The spinor MP2 energy and its nonrelativistic limit

1. Premises and conventions

Second-order Møller–Plesset theory (MP2) takes the sum of the electrons' Fock operators as the unperturbed Hamiltonian and evaluates the second-order energy E₂ due to the remainder. We derive E₂ for Dirac spinors in Hartree atomic units, keeping the speed of light c explicit. An asterisk denotes complex conjugation, a dagger the adjoint, and i is the imaginary unit wherever it is not a label. Answer each question marked "Predict" before reading on.

Premise 1. The nuclei are fixed, there is no magnetic field, and the electrons repel each other through 1/r₁₂. One electron has the Dirac Hamiltonian

h = c α·P + (β − 1)c² + V,   P = −i∇,

where V is the real potential energy in the field of the nuclei. A spinor ψ has an upper two-component part L and a lower one S. In these blocks α has the Pauli matrices σ off the diagonal, and β = diag(1, −1).

Premise 2. The reference state |0⟩ is a determinant of 2N orthonormal spinors that solves the Dirac–Hartree–Fock equations in a finite basis. We write S = (σ·P)Φ/(2c) and expand the components of L and Φ in the same smooth, real, square-integrable functions. All spinors are eigenfunctions of the Fock operator in this basis, with real eigenvalues ε_p.

Premise 3. The electrons are confined to the positive-energy spinors, those with ε_p + c² > 0, and this set stays fixed when the perturbation acts. This is the no-pair approximation. Within the set, i and j label occupied spinors, a and b unoccupied (virtual) ones, and p, q, m, n either kind.

Premise 4. Every virtual energy lies above every occupied energy.

Define the overlap densities ρ_pq = ψ_p†ψ_q and the integrals

(pq|mn) = ∫∫ ρ_pq(r₁) ρ_mn(r₂)/r₁₂ d³r₁ d³r₂,
⟨pm||qn⟩ = (pq|mn) − (pn|mq).   (1)

The second integral changes sign when p and m, or q and n, are exchanged. Because ρ_pq* = ρ_qp, it also obeys ⟨pm||qn⟩* = ⟨qn||pm⟩. With creation operators d_p† and annihilation operators d_p, the electronic Hamiltonian is

H = Σ h_pq d_p† d_q + (1/4) Σ ⟨pm||qn⟩ d_p† d_m† d_n d_q,   (2)

and the Fock equations of Premise 2 read

h_pq + U_pq = ε_p δ_pq,   U_pq = Σ_j ⟨pj||qj⟩.   (3)

2. The second-order energy

Take H₀ = Σ ε_p d_p† d_p. By (2) and (3), the perturbation W = H − H₀ is

W = (1/4) Σ ⟨pm||qn⟩ d_p† d_m† d_n d_q − Σ U_pq d_p† d_q.   (4)

Every determinant |Q⟩ of 2N spinors is an eigenstate of H₀, and its eigenvalue E_Q is the sum of its spinor energies. By Premise 4, |0⟩ has the lowest eigenvalue E₀ and shares it with no other determinant, so nondegenerate Rayleigh–Schrödinger theory applies.

Expand the eigenstate of H₀ + λW as |0⟩ + λ|1⟩ + …, with all corrections orthogonal to |0⟩, and its energy as E₀ + λE₁ + λ²E₂ + …. The terms linear in λ give

(H₀ − E₀)|1⟩ = (E₁ − W)|0⟩.

Projection on |0⟩ yields E₁ = ⟨0|W|0⟩, so E₀ + E₁ = ⟨0|H|0⟩ is the Hartree–Fock energy. Projection on any other determinant yields ⟨Q|1⟩ = −⟨Q|W|0⟩/(E_Q − E₀). The terms in λ², projected on |0⟩, give E₂ = ⟨0|W|1⟩. Since W is Hermitian,

E₂ = −Σ |⟨Q|W|0⟩|²/(E_Q − E₀),   (5)

summed over all determinants other than the reference.

Predict: which determinants contribute to (5)?

W moves at most two electrons, so determinants that differ from |0⟩ in three or more spinors drop out. For a single replacement i → a, the Slater–Condon rules give Σ_j ⟨aj||ij⟩ from the first term of (4) and −U_ai from the second. These cancel by (3), which is Brillouin's theorem. For a double replacement i, j → a, b, the one-electron term gives zero and the two-electron term gives ⟨ab||ij⟩. The energy difference is

D = ε_a + ε_b − ε_i − ε_j.

Each doubly replaced determinant occurs once if we require i < j and a < b.

Predict: what factor is needed when these two restrictions are lifted?

Exchanging i and j, or a and b, changes the sign of the integral and leaves its modulus and D unchanged. Terms with i = j or a = b vanish. The unrestricted sum therefore counts each determinant four times, and

E₂ = −(1/4) Σ_ijab |⟨ij||ab⟩|²/D.   (6)

Predict: the integrals are complex. Can E₂ be complex, or positive?

Each numerator is a squared modulus, and each D is real and positive by Premise 4. Hence E₂ is real and E₂ ≤ 0, with equality when all the integrals ⟨ij||ab⟩ vanish. Premise 3 is part of this argument. If b were allowed to be a negative-energy spinor, D would be negative for ε_a < ε_i + ε_j − ε_b and zero at equality, and the argument would no longer fix the sign.

Now group the terms of (6) into pair energies:

e(i,j) = −(1/2) Σ_ab |⟨ij||ab⟩|²/D,   E₂ = (1/2) Σ_ij e(i,j).   (7)

They satisfy e(i,j) = e(j,i) ≤ 0 and e(i,i) = 0, so E₂ is the sum of e(i,j) over the N(2N − 1) unordered pairs of occupied spinors.

3. Kramers symmetry

The time-reversal operator Θ is complex conjugation followed by multiplication with −iσ_y. It acts on L and on S alike:

Θ(u, v) = (−v*, u*).

Applying this rule twice gives Θ² = −1. Applying it to two spinors gives (Θψ_p)†(Θψ_q) = (ψ_p†ψ_q)* at every point. Θ reverses the sign of σ, and hence of α. It also reverses P and leaves β and V unchanged, so it commutes with h.

Premise 5. The reference is a closed shell: Θ maps the occupied space onto itself, and likewise the virtual space.

Write p′ for the spinor Θψ_p, so that p″ = −p. The densities obey ρ_p′q′ = ρ_pq*, and 1/r₁₂ is real. Definition (1) then gives

⟨p′m′||q′n′⟩ = ⟨pm||qn⟩*.   (8)

Predict: how are the energies of p and p′ related, and can the two be the same state?

The sum defining U is a trace over the occupied space, so by Premise 5 it may be taken over the j′ in place of the j. Equation (8) then gives U_p′q′ = U_pq*. Since also h_p′q′ = h_pq*, equation (3) shows that p′ is a Fock eigenfunction with the energy ε_p. The overlap of the two spinors satisfies

⟨p|p′⟩ = ⟨p′|p″⟩* = −⟨p′|p⟩* = −⟨p|p′⟩,

and is therefore zero. Within a degenerate level we can pick a spinor, add its partner, and repeat in the orthogonal complement. All spinors are thus arranged in Kramers pairs (p, p′). This choice changes neither H₀ nor W, and so leaves E₂ unchanged.

Predict: does time reversal match every occupied pair with a different pair of equal energy?

In e(i′,j′), use a′ and b′ as summation labels; they run through the same virtual spinors, up to signs. By (8) the moduli of the integrals are those in e(i,j), and the denominators are the same as well. Hence

e(i′,j′) = e(i,j),   e(i′,j) = e(i,j′),   (9)

where the second relation follows from the first with j′ in place of j.

Let I and J each run over one chosen member of each of the N occupied Kramers pairs. The sum in (7) splits into four blocks, with the terms e(I,J), e(I,J′), e(I′,J) and e(I′,J′). By (9) the blocks are equal two by two, and

E₂ = Σ_IJ [e(I,J) + e(I,J′)]
   = Σ_I e(I,I′) + 2 Σ_(I<J) [e(I,J) + e(I,J′)].   (10)

The second line uses e(I,I) = 0 and e(J,I′) = e(I,J′). The sum over ordered pairs has been halved, since its first label now takes N values in place of 2N. Among unordered pairs, however, (I, I′) is its own image and keeps the weight one. The N(2N − 1) pair energies reduce to N + N(N − 1) = N², and the answer to the question is no. For a single Kramers pair, E₂ = e(I,I′) with no factor 2.

4. Removing spin–orbit coupling, and letting c grow

Predict: after substituting S = (σ·P)Φ/(2c), where do Pauli matrices survive?

Use (σ·P)² = P² and write T = P²/2. The term cα·P connects L with S and gives L†TΦ + Φ†TL. The term (β − 1)c² gives −2c²S†S, whose integral equals that of −Φ†TΦ. Thus

h_pq = ∫ (L_p†TΦ_q + Φ_p†TL_q − Φ_p†TΦ_q + Vρ_pq) d³r.   (11)

In the density, S_p†S_q is a double sum over Cartesian directions k, l = 1, 2, 3. Separating the terms with k = l, for which σ_k² = 1, gives

ρ_pq = L_p†L_q + (1/(4c²)) Σ_k (∂_kΦ_p)†(∂_kΦ_q)
       + (κ/(4c²)) Σ_(k≠l) (∂_kΦ_p)† σ_kσ_l (∂_lΦ_q),   (12)

with κ = 1. The overlaps ∫ρ_pq d³r, the one-electron integrals (11) and the repulsion integrals (1) make up the whole problem. Their Pauli matrices all sit in the last term of (12). We define spin–orbit coupling as this term and use κ as its switch: κ = 0 is the spin-free theory.

Predict: is the spin-free theory already nonrelativistic?

It is not, because the middle term of (12) still contains c. This term carries the scalar-relativistic effects. The limits κ → 0 and c → ∞ are therefore distinct, and we treat both under one further premise.

Premise 6. In the limit considered, the expansion coefficients of L and Φ and the spinor energies converge, and Premise 4 continues to hold. The reference becomes a determinant of N real spatial orbitals, each occupied with both spins.

Since (6) is a finite sum with nonzero denominators, its limit is found by inserting the limiting spinors and energies.

Take κ = 0 first. Summing over both spins of each occupied orbital makes U independent of spin, so the Fock equations contain neither a Pauli matrix nor an imaginary coefficient. Their solutions can be chosen as L = fχ and Φ = gχ, with real functions f and g and a constant spin state χ, up or down. Each Kramers pair is now one spatial orbital with two spins. Label the occupied orbitals I, J and the virtual ones A, B. By (12) the density between opposite spins vanishes, and between equal spins it is real:

ρ_IA = f_I f_A + ∇g_I·∇g_A/(4c²).   (13)

With these densities define the real numbers X = (IA|JB) and Y = (IB|JA). Number the spins of I, J, A, B as 1, 2, 3, 4, and let δ₁₃ be one if spins 1 and 3 agree and zero otherwise. Equation (1) becomes

⟨ij||ab⟩ = X δ₁₃δ₂₄ − Y δ₁₄δ₂₃.

Predict: what is the sum of the square of this expression over the 16 spin assignments?

The term X² survives in four assignments, and so does Y². The cross term −2XY requires all four spins to agree, which happens in two assignments. The sum is 4X² + 4Y² − 4XY. As D does not depend on spin, (6) gives

E₂ = −Σ_IJAB (X² + Y² − XY)/D.

Exchanging the summation labels A and B turns Y into X and leaves D unchanged. The sum of Y²/D therefore equals the sum of X²/D, and

E₂ = −Σ_IJAB (IA|JB)[2(IA|JB) − (IB|JA)]/D,   (14)

with D = ε_A + ε_B − ε_I − ε_J. At finite c this is the spin-free relativistic MP2 energy.

Predict: what becomes of Φ as c → ∞?

Both correction terms in (12) vanish, whatever the value of κ, leaving ρ_pq = L_p†L_q. The function Φ then appears in the three kinetic terms of (11) and nowhere else. The part of the Fock equation obtained by varying Φ_p† becomes T(L_p − Φ_p) = 0 within the basis. T is positive definite, and L and Φ share that basis, so Φ_p = L_p. Equation (11) reduces to

h_pq = ∫ L_p†(T + V)L_q d³r,

which is the matrix of the Schrödinger Hamiltonian. The density (13) reduces to f_I f_A, and the spin sum goes through unchanged. The nonrelativistic limit of (6) is thus (14), evaluated with nonrelativistic Hartree–Fock orbitals and energies.

Result (6) rests on Premises 1 to 4, result (10) on Premises 1 to 5, and result (14) on all six.

5. Numerical illustration: a model of the Hg 6s² pair

Represent the 6s electrons of mercury by one Kramers pair, s with spin up and s′ with spin down, and restrict the virtual space to six 6p spinors. We assume that these are Fock eigenfunctions and that their densities are L_p†L_q. All parameters are assumed, so the resulting energies are the model's.

The 6s and 6p orbitals share a normalized radial function R(r) proportional to r⁵ exp(−ηr), with the assumed exponent η = 2 bohr⁻¹. Their angular factors are 1/√(4π) for s and √(3/(4π)) n_k for the three real orbitals p_k, where n is the radial unit vector.

In the 6p space the Fock operator is taken as ε_s + Δ + ζ ℓ·σ/2, where ℓ is the orbital angular momentum. The assumed gap is Δ = 10 eV and the assumed spin–orbit constant is ζ = 1 eV. The operator ℓ·σ/2 has the eigenvalue −1 for total angular momentum 1/2 and +1/2 for total angular momentum 3/2. One virtual Kramers pair therefore lies Δ − ζ above ε_s, and two lie Δ + ζ/2 above it. Premise 4 holds because 0 < ζ < Δ.

The spatial integrals needed are (s p_k|s p_l). Each density is proportional to one component of n, so it selects the dipole term (r₋/r₊²) n₁·n₂ of the multipole expansion of 1/r₁₂. Here r₋ and r₊ are the smaller and the larger radius. Since ∫ n_k n_l dΩ = (4π/3)δ_kl, the angular integrations give [3/(4π)²](4π/3)² δ_kl = δ_kl/3. Hence (s p_k|s p_l) = Kδ_kl, with

K = (1/3) ∫∫ w(r₁) w(r₂) (r₋/r₊²) dr₁ dr₂,
w(r) = r²R² = (2η)¹³ r¹² exp(−2ηr)/12!.

Take twice the region r₂ < r₁ and put r₂ = t r₁. The integral over r₁ is then that of r₁²⁴ exp[−2η(1 + t)r₁], which equals 24!/[2η(1 + t)]²⁵. This leaves

K = (4η/3) [24!/(12!)²] ∫₀¹ t¹³ (1 + t)⁻²⁵ dt
  = 0.0711 hartree = 1.93 eV.

Predict: six virtual spinors form 15 pairs. How many of them couple to the 6s pair?

Expand a virtual spinor a in the orbitals p_k, with coefficients a_k↑ and a_k↓ for the two spins. Equation (1) gives

⟨ss′||ab⟩ = K Σ_k (a_k↑ b_k↓ − a_k↓ b_k↑) = K⟨a′|b⟩.

The last step uses the coefficients (−a_k↓*, a_k↑*) of the partner a′. By orthonormality, the integral has modulus K when b is the Kramers partner of a and vanishes otherwise. Three pairs contribute, each with −K²/[2(ε_a − ε_s)], so that

e(s,s′) = −K²/[2(Δ − ζ)] − K²/(Δ + ζ/2).   (15)

At ζ = 0 this becomes e₀ = −3K²/(2Δ). The spatial formula (14) gives the same value, since X = Y = Kδ_AB and D = 2Δ.

Predict: does the splitting change the pair energy in first order in ζ?

Put ξ = ζ/Δ and bring (15) over a common denominator:

e(s,s′)/e₀ = (1/3)[1/(1 − ξ) + 2/(1 + ξ/2)]
           = 1 + ξ²/[(1 − ξ)(2 + ξ)].

The linear term cancels, because one Kramers pair moves down by ζ while two move up by ζ/2. The remainder is positive for 0 < ξ < 1, so the splitting makes the pair energy more negative. With ξ = 0.10 the model gives:

Contribution of the 6p(1/2) pair: −0.2078 eV
Contribution of the two 6p(3/2) pairs: −0.3562 eV
Spinor pair energy e(s,s′): −0.5640 eV
Spin-free pair energy e₀: −0.5611 eV

Spin–orbit coupling lowers the model's pair energy by 2.97 meV, which is 0.529 % of its magnitude. For comparison, widen the spin-free gap by the same 1 eV at fixed K. This multiplies e₀ by 1/(1 + ξ) and gives −0.5101 eV, a change of 9.09 %. The shift of the gap acts in first order in ξ and has the larger effect, while the splitting acts in second order. Setting ζ = 0 thus gives the spin-free pair energy at the assumed K and Δ, and the nonrelativistic pair energy is the same expression, −3K²/(2Δ), with K and Δ taken at c → ∞.

The pair energy (15) is plotted against ζ at fixed K = 1.93 eV and Δ = 10 eV, together with e₀ and the spin-free energy for a gap widened to Δ + ζ. The widened gap weakens the correlation linearly at small ζ, whereas e(s,s′) leaves e₀ with zero slope and has hardly moved at the assumed ζ = 1 eV. It bends downward at larger ζ, as the 6p(1/2) pair approaches ε_s and its growing contribution outweighs the loss from the two 6p(3/2) pairs.

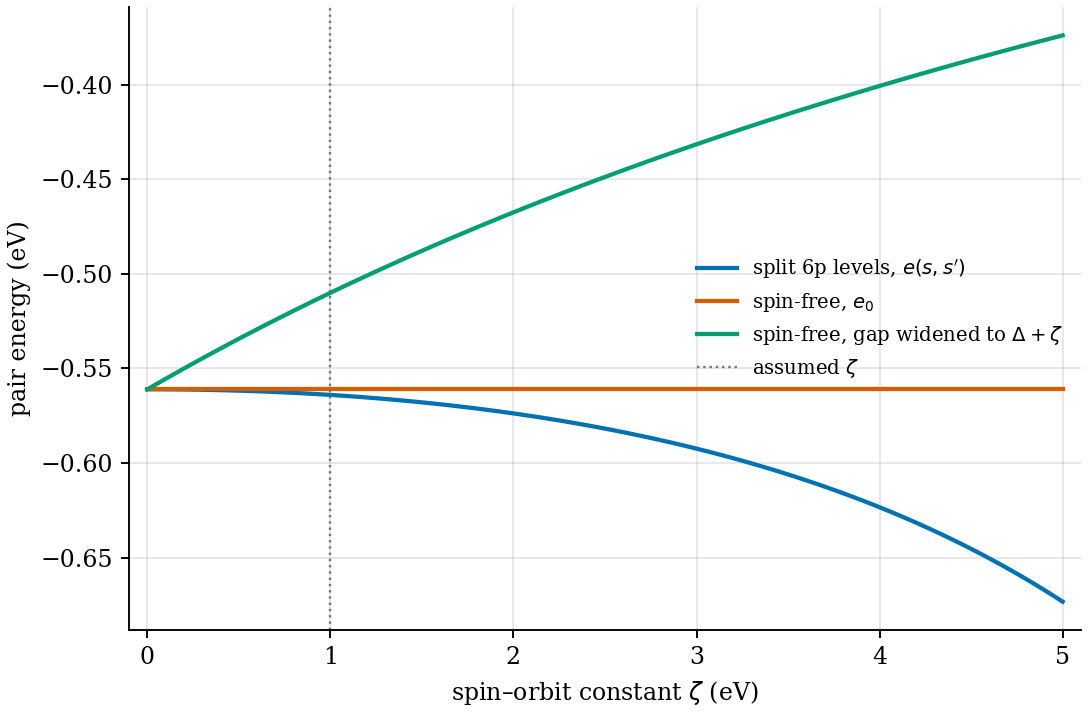

